Dear colleague,

A hydrogen atom that vibrates in an interstitial site and now and then hops to the next one has a velocity correlation made of two parts. In the problem below I show you that the part carrying nearly all of the kinetic energy contributes nothing to the diffusion coefficient, and that the small remainder supplies the whole of it.

THE PROBLEM

Take one H atom of mass m = 1.008 amu at T = 300 K in a model of a palladium contact metal. The model is an unbounded fcc lattice with an assumed cubic lattice constant a = 0.4 nm. The atom occupies the octahedral sites, which themselves form an fcc lattice. Each site therefore has 12 neighbours, at the vectors (a/2)(±1, ±1, 0), (a/2)(±1, 0, ±1) and (a/2)(0, ±1, ±1), all of length ℓ = a/√2.

The motion is classical, and the velocity v is a stationary random process. I write k for Boltzmann's constant, ⟨…⟩ for the ensemble average and a prime for a time derivative. The position is r(t) = R(t) + u(t), where R is the centre of the well that holds the atom and u is the vibration about that centre. R and u are statistically independent.

Each Cartesian component x of u obeys the Langevin equation

x″ + γx′ + ω₀²x = ξ(t), with ⟨ξ(t₁)ξ(t₂)⟩ = 2γσ² δ(t₁ − t₂).   (1)

The noise ξ is Gaussian, has zero mean and is independent for the three components. The assumed angular frequency is ω₀ = 100 ps⁻¹ and the assumed damping rate is γ = 10 ps⁻¹.

Hops begin at random times tₙ, which form a Poisson process with an assumed total rate Γ = 3 ns⁻¹. Each hop picks one of the 12 neighbour vectors, bₙ, with equal probability and independently of all other hops. It adds to the velocity of the centre the pulse

(bₙ/τ) exp[−(t − tₙ)/τ] for t > tₙ,   (2)

whose time integral is bₙ. The assumed duration is τ = 0.1 ps. The hops are rare in the sense that Γτ = 3.00 × 10⁻⁴ is small compared with 1. The noise strength σ² is fixed by requiring that the total velocity obey equipartition, ⟨v²⟩ = 3kT/m. Since a, ω₀, γ, Γ and τ are assumed, every result below belongs to the model and is no measured property of palladium.

(a) Express the self-diffusion coefficient D through the velocity correlation C(t) = ⟨v(0)·v(t)⟩, and apply the result to a correlation that decays exponentially.

(b) Find C(t) and D for the model.

(c) Find an upper limit for the time integral of C beyond which the relative error in D stays below ε = 0.01.

(d) Find the mean square displacement at 0.001, 0.03, 2 and 1000 ps, and the time at which the root mean square displacement along one axis reaches L = 50 nm.

(e) Test Fick's law for wave vectors along a cube axis, at q = 2 nm⁻¹ and q = 10 nm⁻¹.

THE SOLUTION

(a) The Green-Kubo formula

I work in d dimensions and set d = 3 when the model enters. Let Δr = r(t) − r(0) be the displacement, M(t) = ⟨Δr²⟩ its mean square, and Fₛ(q,t) = ⟨exp(iq·Δr)⟩ the self intermediate scattering function, which is the Fourier transform of the probability density P of Δr. Fick's law, ∂P/∂t = D∇²P, transforms into ∂Fₛ/∂t = −Dq²Fₛ. With Fₛ(q,0) = 1 its solution is

Fₛ(q,t) = exp(−Dq²t).   (3)

I use (3) at small q and long times as the definition of D: the term of second order in q in ln Fₛ, divided by t, tends to −Dq² as t grows.

With no drift and with isotropic or cubic symmetry, ⟨Δr⟩ = 0 and ⟨(q·Δr)²⟩ = q²M/d. Expanding the exponential in the definition of Fₛ then gives ln Fₛ = −q²M(t)/(2d) to second order in q. Comparison with (3) yields

D = lim M(t)/(2dt) as t → ∞.   (4)

The displacement is the time integral of the velocity, so M(t) is the integral of ⟨v(t₁)·v(t₂)⟩ over the square 0 < t₁, t₂ < t. By stationarity the integrand is C(s), with s = |t₁ − t₂|. The two halves of the square on either side of the diagonal contribute equally, and at a given lag s the earlier time runs over an interval of length t − s. Hence

M(t) = 2 ∫₀ᵗ (t − s) C(s) ds.   (5)

Dividing by 2dt leaves (1/d) ∫₀ᵗ (1 − s/t) C(s) ds. The weight 1 − s/t lies between 0 and 1 and tends to 1 at each fixed s. If |C| is integrable, the dominated convergence theorem turns (4) into the Green-Kubo formula

D = (1/d) ∫₀^∞ C(s) ds.   (6)

At short times, with C continuous at zero, (5) gives M → C(0)t². Equipartition sets C(0) = d·kT/m, so the motion starts ballistically, with M → (d·kT/m)t².

For the exponential case, take a free Langevin particle, v′ = −v/τ + noise, where the noise at t > 0 is independent of v(0). Multiplying by v(0) and averaging gives C′ = −C/τ, so C(t) = (d·kT/m) exp(−t/τ). Equations (6) and (5) then give

D_free = kTτ/m,  M(t) = 2d·D_free {t − τ[1 − exp(−t/τ)]}.   (7)

With our data,

kT/m = (4.14 × 10⁻²¹ J)/(1.67 × 10⁻²⁷ kg) = 2.47 × 10⁶ m²/s²,

and a free particle that lost its velocity in the time τ would have

D_free = (2.47 × 10⁶ m²/s²) × (1.00 × 10⁻¹³ s) = 2.47 × 10⁻⁷ m²/s.

(b) The correlation function of the model

The velocities u′ and R′ are independent and have zero mean, so their correlations add. I begin with the vibration. Writing w = x′, you obtain from (1) the equations for the second moments:

d⟨x²⟩/dt = 2⟨xw⟩,
d⟨xw⟩/dt = ⟨w²⟩ − γ⟨xw⟩ − ω₀²⟨x²⟩,
d⟨w²⟩/dt = −2γ⟨w²⟩ − 2ω₀²⟨xw⟩ + 2γσ².

In the stationary state the left sides vanish, which gives ⟨xw⟩ = 0, ⟨w²⟩ = σ² and ⟨x²⟩ = σ²/ω₀².

Now multiply (1) by x(0) and average. The noise at t > 0 is independent of x(0), so φ(t) = ⟨x(0)x(t)⟩ obeys φ″ + γφ′ + ω₀²φ = 0, with φ(0) = σ²/ω₀² and φ′(0) = 0. Our data satisfy ω₀ > γ/2, and the solution for t ≥ 0 is

φ(t) = (σ²/ω₀²) exp(−γt/2) [cos Ωt + (1/2)(γ/Ω) sin Ωt],   (8)

where Ω = √(ω₀² − γ²/4) = 99.87 ps⁻¹ . Differentiating ⟨x(t₁)x(t₂)⟩ = φ(t₂ − t₁) once with respect to each time shows that ⟨w(0)w(t)⟩ = −φ″(t). The three components together contribute −3φ″(t) to C.

For the hops, products of pulses from different hops average to zero, because the vectors bₙ are independent and have zero mean. What remains is the product of each pulse with itself. A pulse is present at both times 0 and t if it began at some s < 0, and the mean number of hops beginning in ds is Γ ds. From (2),

⟨R′(0)·R′(t)⟩ = (Γℓ²/τ²) ∫ exp(s/τ) exp[−(t − s)/τ] ds = (Γℓ²/2τ) exp(−t/τ),   (9)

with the integral taken over s < 0 and Γℓ²/2τ meaning Γℓ²/(2τ).

Equipartition now reads 3σ² + Γℓ²/(2τ) = 3kT/m. Let f be the share of ⟨v²⟩ that belongs to the hops. With ℓ² = 8.00 × 10⁻²⁰ m²,

f = [Γℓ²/(2τ)]/(3kT/m) = (1200 m²/s²)/(7.42 × 10⁶ m²/s²) = 1.62 × 10⁻⁴.

Then σ² = (1 − f)kT/m, which is positive because f < 1. The vibration holds the fraction 1 − f = 0.99984 of the mean kinetic energy. Adding the two parts gives

C(t) = (3kT/m) {(1 − f) exp(−γt/2) [cos Ωt − (1/2)(γ/Ω) sin Ωt] + f exp(−t/τ)}.   (10)

Both terms are bounded by decaying exponentials, so |C| is integrable and (6) applies. Define the running integral J(t) = (1/3) ∫₀ᵗ C(s) ds, whose limit is D. Its vibrational part is the integral of −φ″, which is −φ′(t), so

J(t) = (σ²/Ω) exp(−γt/2) sin Ωt + (f·kTτ/m) [1 − exp(−t/τ)].   (11)

The first term tends to zero: the positive and negative lobes of the vibrational correlation cancel. The second term leaves

D = f·kTτ/m = Γℓ²/6 = Γa²/12.   (12)

In numbers,

D = (3.00 × 10⁹ s⁻¹) × (8.00 × 10⁻²⁰ m²)/6 = 4.00 × 10⁻¹¹ m²/s.

This is the exponential result (7) multiplied by the share f, so D is smaller than D_free by a factor of 6190. At fixed Γ and a, the coefficient does not depend on ω₀, γ or τ. In particular, a shorter pulse raises the amplitude in (9) by the same factor by which it shortens the decay.

(c) Where to stop the integral

If you integrate a record of C(t) up to a finite time, you obtain J(t) in place of D. The oscillating term in (11) has the amplitude

A = σ²/Ω = (2.47 × 10⁶ m²/s²)/(9.99 × 10¹³ s⁻¹) = 2.48 × 10⁻⁸ m²/s,

which is 619 times D. Stopping after a quarter period, at t = (π/2)/Ω = 0.0157 ps, gives J = 2.29 × 10⁻⁸ m²/s. Stopping after three quarters of a period, at 0.0472 ps, gives the negative value J = −1.96 × 10⁻⁸ m²/s.

Our data satisfy 1/τ > γ/2, so exp(−t/τ) ≤ exp(−γt/2), and (11) and (12) give the bound

|J(t) − D| ≤ (A + D) exp(−γt/2).

The right side is below εD at all times beyond

t_c = (2/γ) ln[(A + D)/(εD)] = (0.200 ps) × 11.0 = 2.21 ps.

This limit spans 35.1 periods of the vibration, yet it is shorter than the mean time between hops, 1/Γ = 333 ps. The ensemble average in (9) already contains the hop rate in its amplitude, and since different hops are uncorrelated, the time 1/Γ does not appear as a decay time of C.

The bound on |J(t) − D| is drawn in the figure together with the running integral (11), in units of D, for ω₀ = 100 ps⁻¹, γ = 10 ps⁻¹, τ = 0.1 ps and Γ = 3 ns⁻¹. You see the vibration swing J between positive and negative values hundreds of times larger than the limit D, which on this scale cannot be told from zero. At the right edge the swings are still tens of times D, and the bound narrows to εD only at t_c = 2.21 ps, well beyond the range shown.

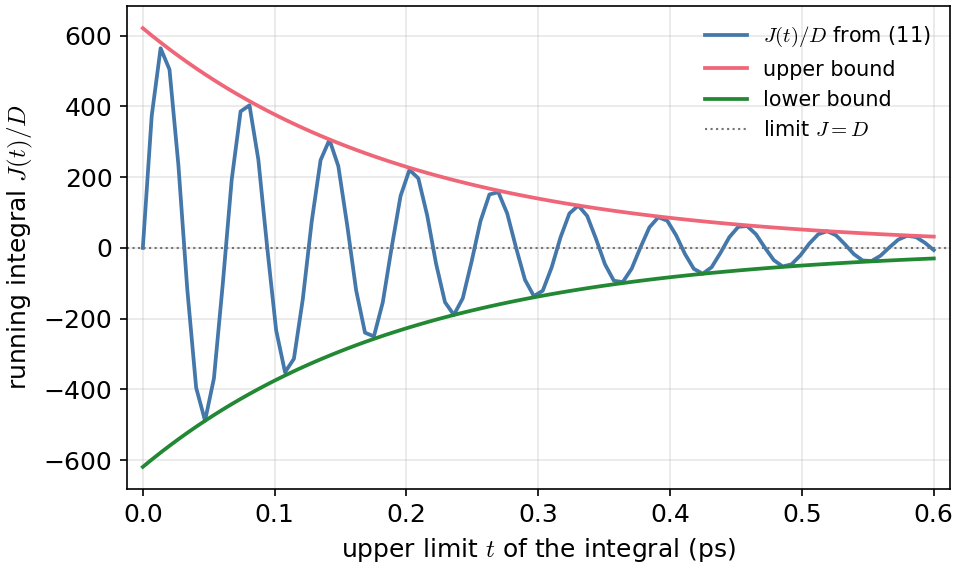

(d) The mean square displacement

Each component of the vibration contributes ⟨[x(t) − x(0)]²⟩ = 2[φ(0) − φ(t)]. The hop correlation (9) is exponential, so its contribution has the form (7) with D in place of D_free. For d = 3 the sum is

M(t) = 6[φ(0) − φ(t)] + 6D {t − τ[1 − exp(−t/τ)]}.   (13)

At short times the first term tends to 3σ²t² and the second to 3Dt²/τ = 3f(kT/m)t². Together they give (3kT/m)t², the ballistic law of part (a). Once t is large compared with both 2/γ and τ, the exponentials have decayed and

M(t) → M₀ + 6D(t − τ), with M₀ = 6σ²/ω₀² = 0.148 Å².   (14)

Evaluating (13) at the four times gives:

t = 0.001 ps:  M = 7.39 × 10⁻⁴ Å²
t = 0.03 ps:  M = 0.274 Å²
t = 2 ps:  M = 0.194 Å²
t = 1000 ps:  M = 24.1 Å²

The first value lies within the relative error ε of the ballistic value, 7.42 × 10⁻⁴ Å². The second falls near half a period, where φ is negative, and it exceeds M₀. The third follows (14). The fourth lies within the relative error ε of the purely diffusive value 6Dt = 24 Å².

The two terms of (14) are equal at t = τ + M₀/(6D) = 6.29 ps. By the Poisson law, the probability that a hop has begun within an interval of that length is 1 − exp(−Γt) = 0.0187. So small a fraction of the ensemble can match the vibration of all its members because one hop contributes ℓ² = 8 Å², which is 53.9 times M₀.

By cubic symmetry the mean square displacement along one axis is M/3. Setting it equal to L² in (14) gives

t_L = τ + (3L² − M₀)/(6D) = 3.12 × 10⁻⁵ s.

To the figures shown this equals L²/(2D) = (2.50 × 10⁻¹⁵ m²)/(8.00 × 10⁻¹¹ m²/s). During that time the atom makes on average 9.37 × 10⁴ hops.

(e) The decay of Fₛ

Because R and u are independent, Fₛ is a product of two factors. The vibrational displacement is Gaussian, so its factor is exp{−q²[φ(0) − φ(t)]}, which tends to a constant at long times.

For the other factor, let g(s) be the fraction of a hop begun at time s that is carried out between 0 and t. Integrating (2) gives

g(s) = exp(s/τ) [1 − exp(−t/τ)] for s < 0,
g(s) = 1 − exp[−(t − s)/τ] for 0 < s < t.

An interval ds contains the start of a hop with probability Γ ds, and so contributes the factor 1 − Γ ds [1 − ⟨cos(g q·b)⟩]. Here the average runs over the 12 neighbour vectors, and the sine terms cancel between b and −b. Different intervals are independent, so the hop factor is

exp{−Γ ∫ [1 − ⟨cos(g(s) q·b)⟩] ds},

with the integral taken over all s < t. The function g differs from 1 inside the interval from 0 to t, and from 0 before it, by exponential tails of width τ. Replacing g by these two values therefore changes the integral by an amount that stays bounded as t grows. The decay rate at long times, λ = −lim (ln Fₛ)/t, is then Γ[1 − ⟨cos(q·b)⟩].

For q along a cube axis, eight of the neighbour vectors have q·b = ±qa/2 and four have q·b = 0. Thus

λ(q) = (2Γ/3) [1 − cos(qa/2)] = (4Γ/3) sin²(qa/4).   (15)

As q → 0 this becomes Γa²q²/12. The Fick decay (3) is recovered, with the same D that the velocity correlation gave in (12). At finite q the ratio λ/(Dq²) is [sin(qa/4)/(qa/4)]², and the numbers are:

q = 2 nm⁻¹:  λ = 0.158 ns⁻¹,  Dq² = 0.160 ns⁻¹,  ratio 0.987
q = 10 nm⁻¹:  λ = 2.83 ns⁻¹,  Dq² = 4 ns⁻¹,  ratio 0.708

If you read D off the decay rate as λ/q², you would underestimate it by 1.3 percent at the first wave number and by 29 percent at the second.

Formula (6) rests on a stationary velocity without drift, isotropic or cubic symmetry, and an integrable |C|. The value D = 4.00 × 10⁻¹¹ m²/s rests in addition on uncorrelated Poisson hops between neighbouring sites, independent of the vibration, and on the assumed Γ and a.

With best regards